MAXIMUM FILLABLE ASPECT RATIO OF A DERIVATISED TRENCH
Growth constants of an overloaded copper seed from a seam height and a closure time

1. STATEMENT

A trench of width w and depth h carries a growth-accelerating adsorbate on its copper seed before plating starts. The coverage θ is counted as a fraction of saturation, so that 0 ≤ θ ≤ 1, and its initial value is q on floor and walls alike, with 0 < q < 1. Copper grows along the local surface normal at the speed

V = v₀ + v₁θ, with v₀ > 0 and v₁ > 0.

Define

s = v₀ + v₁q, x = v₁q/s, D = 1 + x + (1 − x)q.

Here s is the initial speed of every surface, and x is the share of it that the adsorbate supplies, so 0 < x < 1. Under the premises of section 2 the following holds.

(a) Aspect ratio. The largest ratio h/w that fills without a seam is

A = ½ [U/q − 1 + U(v₀ + v₁)/s], U = (2q/D)^(1/(1+x)), (1)

and this equals

A = U^(−x) − ½ = (D/2q)^(x/(1+x)) − ½. (2)

(b) Inversion. At fixed q, A rises steadily with x and runs through the window

½ < A < 1/√q − ½. (3)

Each value of A in this window therefore belongs to one x. If the walls meet at time t, the growth constants are

s = ½w/t, v₀ = (1 − x)s, v₁ = xs/q. (4)

(c) Errors. With

B = A + ½,
G = ln(D/2q)/(1 + x)² + x(1 − q)/[(1 + x)D],
K = x/(qD), (5)

small errors dA and dq in the data shift the inferred x by

dx = dA/(BG) + (K/G) dq. (6)

As q approaches 1 at fixed x, (1 − q)/(BG) tends to 2 and (1 − q)K/G tends to x. Both error factors then grow as 1/(1 − q).

2. PREMISES AND CONVENTIONS

The trench is long, and all amounts are counted per unit length along it. Its walls are vertical and its floor is flat throughout. Heights y are measured upward from the original floor.

The growth speed depends on position through θ alone. The adsorbate stays on the moving surface; the electrolyte supplies none and the deposit buries none. Where the rising floor sweeps over a strip of wall, the adsorbate of that strip passes to the floor and spreads evenly over it. Once the floor has reached θ = 1, it rejects any further adsorbate and stays at θ = 1.

The walls are planar up to the height h of the original opening. The trench counts as filled if the floor reaches y = h no later than the moment at which the walls meet. Growth above y = h is not part of the model.

In a trench deeper than Aw the floor stands at y = Aw when the walls meet. A seam then runs from this height to the opening. One deep trench thus yields A, as the height of the lower seam end divided by w.

3. PROBLEM

An overloaded copper seed has q = 0.9. A trench of width w = 1000 nm and depth h = 1500 nm is plated on it. The readings below were made up for this exercise and are rounded as data are.

Height of the lower seam end: y = 543 nm
Time from the start of growth to the meeting of the walls: t = 49.5 s

The standard uncertainties, also made up, are u(y) = 1 nm, u(w) = 1 nm, u(t) = 0.2 s and u(q) = 0.002. The four errors are independent. The task is to find v₀ and v₁ with their uncertainties.

4. PROOF OF THE ASPECT RATIO

Walls. A planar wall that moves along its normal keeps its area per unit height, so its coverage stays at q and its speed at s. Two walls approach each other, and the open width W obeys

½ dW/dt = −s, W = w − 2st. (7)

They meet at t = ½w/s, which gives the first part of (4).

Floor before saturation. In a time dt the floor rises by dy = V dt. Each wall loses a strip of this height, which carries the amount q dy. The floor holds the amount θW and receives both strips:

d(θW) = 2q dy = 2qV dt. (8)

The floor also becomes narrower, but it loses no adsorbate by this. Expanding the left side and using (7) gives

W dθ/dt = 2qV + 2sθ.

Now v₀ = (1 − x)s and v₁q = xs, so qV = (1 − x)sq + xsθ. Hence

½W dθ/dt = s[(1 − x)q + (1 + x)θ].

Division by ½ dW/dt = −s removes the time:

W dθ/dW = −[(1 − x)q + (1 + x)θ]. (9)

The bracket, taken as a new variable, is proportional to W^(−(1+x)). Its value at W = w, where θ = q, is 2q. Therefore

(1 − x)q + (1 + x)θ = 2q (w/W)^(1+x). (10)

The coverage reaches 1 when the left side equals D. The width is then Uw, with the U of (1). Since

D − 2q = (1 + x)(1 − q) > 0, (11)

U is smaller than 1, and saturation comes before the walls meet.

Height at saturation. Integration of (8) from θW = qw to θW = Uw gives

y_s = (Uw − qw)/(2q) = (w/2)(U/q − 1). (12)

Floor after saturation. The remaining width Uw closes in the time ½Uw/s. During this time the floor rises at the constant speed v₀ + v₁, and so by ½Uw(v₀ + v₁)/s. Adding this to (12) and dividing by w gives (1).

Compact form. From v₀ = (1 − x)s and v₁ = xs/q follows

(v₀ + v₁)/s = 1 − x + x/q.

Insertion in (1) gives

A + ½ = ½U(1/q + 1 − x + x/q) = UD/(2q).

The definition of U means that D/(2q) = U^(−(1+x)). The right side is thus U^(−x), which proves (2).

5. PROOF OF THE INVERSION

Take the logarithm of (2):

ln B = [x/(1 + x)] ln(D/2q). (13)

The derivative of x/(1 + x) is 1/(1 + x)², and ∂D/∂x = 1 − q. At fixed q this gives

∂(ln B)/∂x = ln(D/2q)/(1 + x)² + x(1 − q)/[(1 + x)D] = G.

By (11) the logarithm is positive. The second term is positive as well, so G > 0 and A rises with x.

The ends of the window follow from (2). At x = 0 the exponent vanishes and A = ½. This is conformal growth: the floor rises by w/2 while each wall advances by w/2. At x = 1 one has D = 2 and the exponent is ½, so that A = 1/√q − ½. This proves (3). It also shows that q alone sets a ceiling on the aspect ratio, whatever the two growth constants are.

6. INFERENCE FROM THE READINGS

The closure time gives the wall speed:

s = ½w/t = 10.1 nm/s.

The seam height gives the aspect ratio:

A = y/w = 0.543.

For the stated q, the window (3) runs from ½ to 0.554. In this trench it corresponds to seam heights between 500 nm and 554 nm, and the reading lies inside. All information on x is held in this interval of 54 nm.

Equation (13) with B = A + ½ is solved numerically for x between 0 and 1. The root is

x = 0.795.

Equation (4) then gives

v₀ = (1 − x)s = 2.07 nm/s,
v₁ = xs/q = 8.92 nm/s.

As a check, the speed v₀ + v₁θ is integrated over time with these constants. The coverage is taken from (10) and capped at 1. The floor height at closure comes out as 543 nm, which is the reading.

The constants also fix the course of filling. The floor saturates after 2.55 s, when the open width is 948 nm and the floor has risen by 26.9 nm. This rise is less than a tenth of the final seam height. The rest is gained at the constant speed v₀ + v₁ = 11.0 nm/s.

7. HOW ERRORS CARRY THROUGH

Error of x. Differentiation of (13) with respect to q at fixed x uses ∂D/∂q = 1 − x:

∂(ln B)/∂q = [x/(1 + x)] [(1 − x)/D − 1/q].

The last bracket equals [(1 − x)q − D]/(qD) = −(1 + x)/(qD). The derivative is therefore −x/(qD) = −K. Together with the derivative G this gives

dA/B = G dx − K dq,

and solving for dx yields (6). The sign of the second term has a plain meaning: if the true q is higher than assumed, a larger x is needed to explain the same seam height.

The aspect ratio and the wall speed have the errors

dA = dy/w − A dw/w, ds = s(dw/w − dt/t).

The width enters both, so its effect must be followed through as a single error. To first order in independent errors, the uncertainty of x is

u(x) = √{[u(y)/(wBG)]² + [A u(w)/(wBG)]² + [K u(q)/G]²} = 0.027.

Errors of the growth constants. From (4),

dv₀ = (1 − x) ds − s dx,
dv₁ = (x/q) ds + (s/q) dx − (xs/q²) dq.

Inserting ds, dx and dA, and collecting the terms of each reading, gives the partial derivatives:

∂v₀/∂y = −s/(wBG)
∂v₀/∂w = (s/w)[1 − x + A/(BG)]
∂v₀/∂t = −v₀/t
∂v₀/∂q = −sK/G

∂v₁/∂y = s/(qwBG)
∂v₁/∂w = [s/(qw)][x − A/(BG)]
∂v₁/∂t = −v₁/t
∂v₁/∂q = (s/q)(K/G − x/q)

Each derivative times the standard uncertainty of its reading is a signed contribution. For the present data, in nm/s:

Reading | contribution to v₀ | contribution to v₁
y | -0.187 | 0.207
w | 0.103 | -0.104
t | -0.008 | -0.036
q | -0.174 | 0.173

The root of the sum of squares in each column gives the result of the inference:

v₀ = 2.07 ± 0.28 nm/s,
v₁ = 8.92 ± 0.29 nm/s.

The seam height makes the largest contribution to both constants, and the closure time makes the smallest. A more precise clock would therefore improve the result less than a better reading of the seam end.

Check of the linear step. Equation (13) can be solved again with one reading displaced by its full standard uncertainty. Raising q in this way shifts v₀ by -0.177 nm/s, while the linear formula gives -0.174 nm/s. Raising y shifts v₀ by -0.187 nm/s, while the linear formula gives -0.187 nm/s.

8. THE NEAR-CONFORMAL LIMIT

At q = 1 equation (11) gives D = 2q, so B = 1 for every x. The derivative of B with respect to q is −BK, which equals −x/2 there. Near this point, at fixed x,

A = ½ + x(1 − q)/2 + terms of order (1 − q)². (14)

The part of A that depends on x thus vanishes in proportion to 1 − q.

The error factors follow in the same way. To first order in 1 − q, equation (11) gives ln(D/2q) = (1 + x)(1 − q)/2. In the second term of G, D may be replaced by 2. Then

G = (1 − q)/[2(1 + x)] + x(1 − q)/[2(1 + x)] = (1 − q)/2

to the same order. With B → 1 and K → x/2, the limits stated in (c) follow. For the present data the factor 1/(BG) is 18.5 and the factor K/G is 8.60.

Equation (14) without its higher terms suggests the short formula x ≈ 2(A − ½)/(1 − q). Here it gives x = 0.860 and v₀ = 1.41 nm/s. This differs from the solution of (13) by 0.66 nm/s, which is more than u(v₀).

The first-order form of (14) lies below the full result (2) for every x > 0 when both are plotted against x at q = 0.9. The horizontal line marks the measured A = 0.543. The full curve meets it at x = 0.795, the first-order line only at x = 0.860: the two differ little in A, but both rise so slowly that the difference in x is much larger.

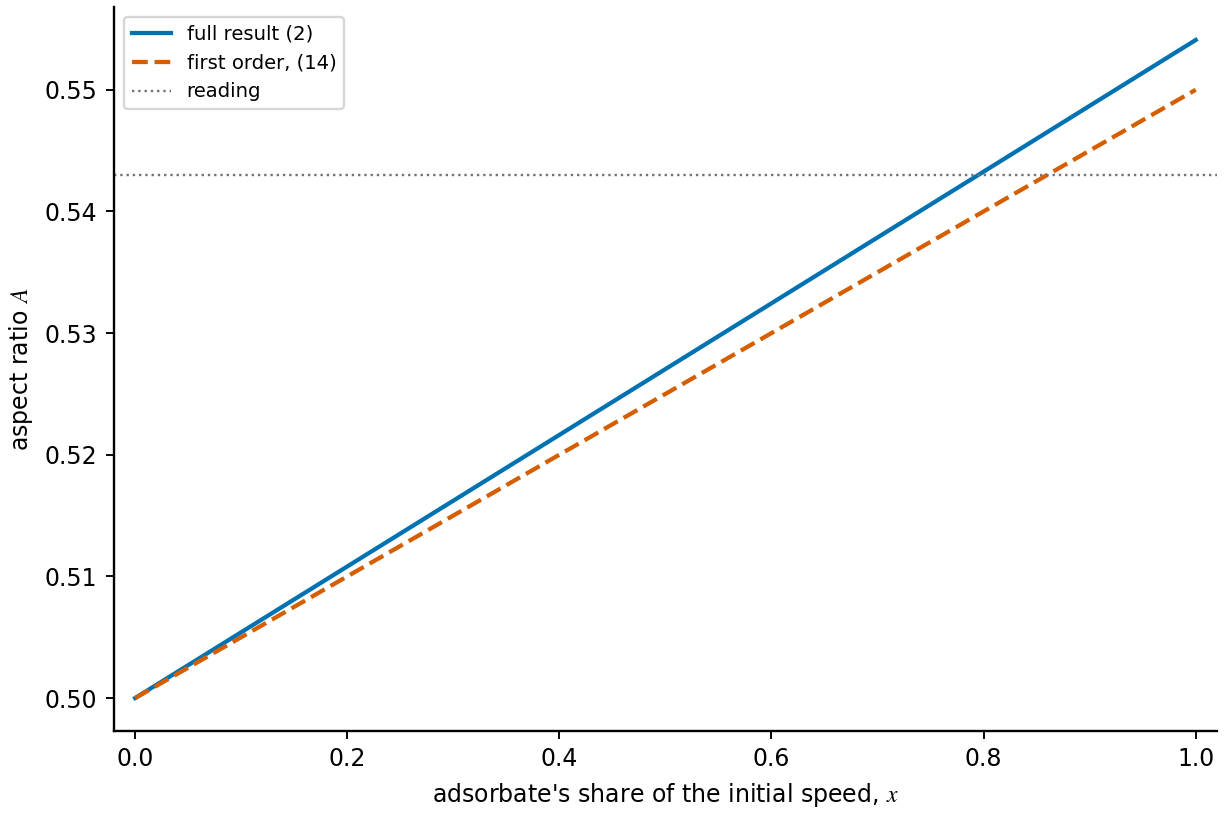

9. THE WELL-DETERMINED COMBINATION

The errors of v₀ and v₁ are not independent. The sum over the four readings of the products of their contributions, divided by u(v₀)u(v₁), is the correlation coefficient:

r = −0.987.

An overestimate of one constant thus goes with an underestimate of the other. The reason lies in (4): an error in x moves speed from one constant to the other, while v₀ + qv₁ = s stays tied to the closure time.

The speed of the saturated floor,

v₀ + v₁ = s[1 + x(1 − q)/q],

depends on x through the factor (1 − q)/q, which is small when q is close to 1. Adding the two contributions of each reading with their signs, and then taking the root of the sum of squares, gives

v₀ + v₁ = 10.99 ± 0.05 nm/s.

This uncertainty is smaller than that of either constant. A prediction that uses the sum must therefore carry the correlation along; adding u(v₀) and u(v₁) as if they were independent would give 0.40 nm/s instead.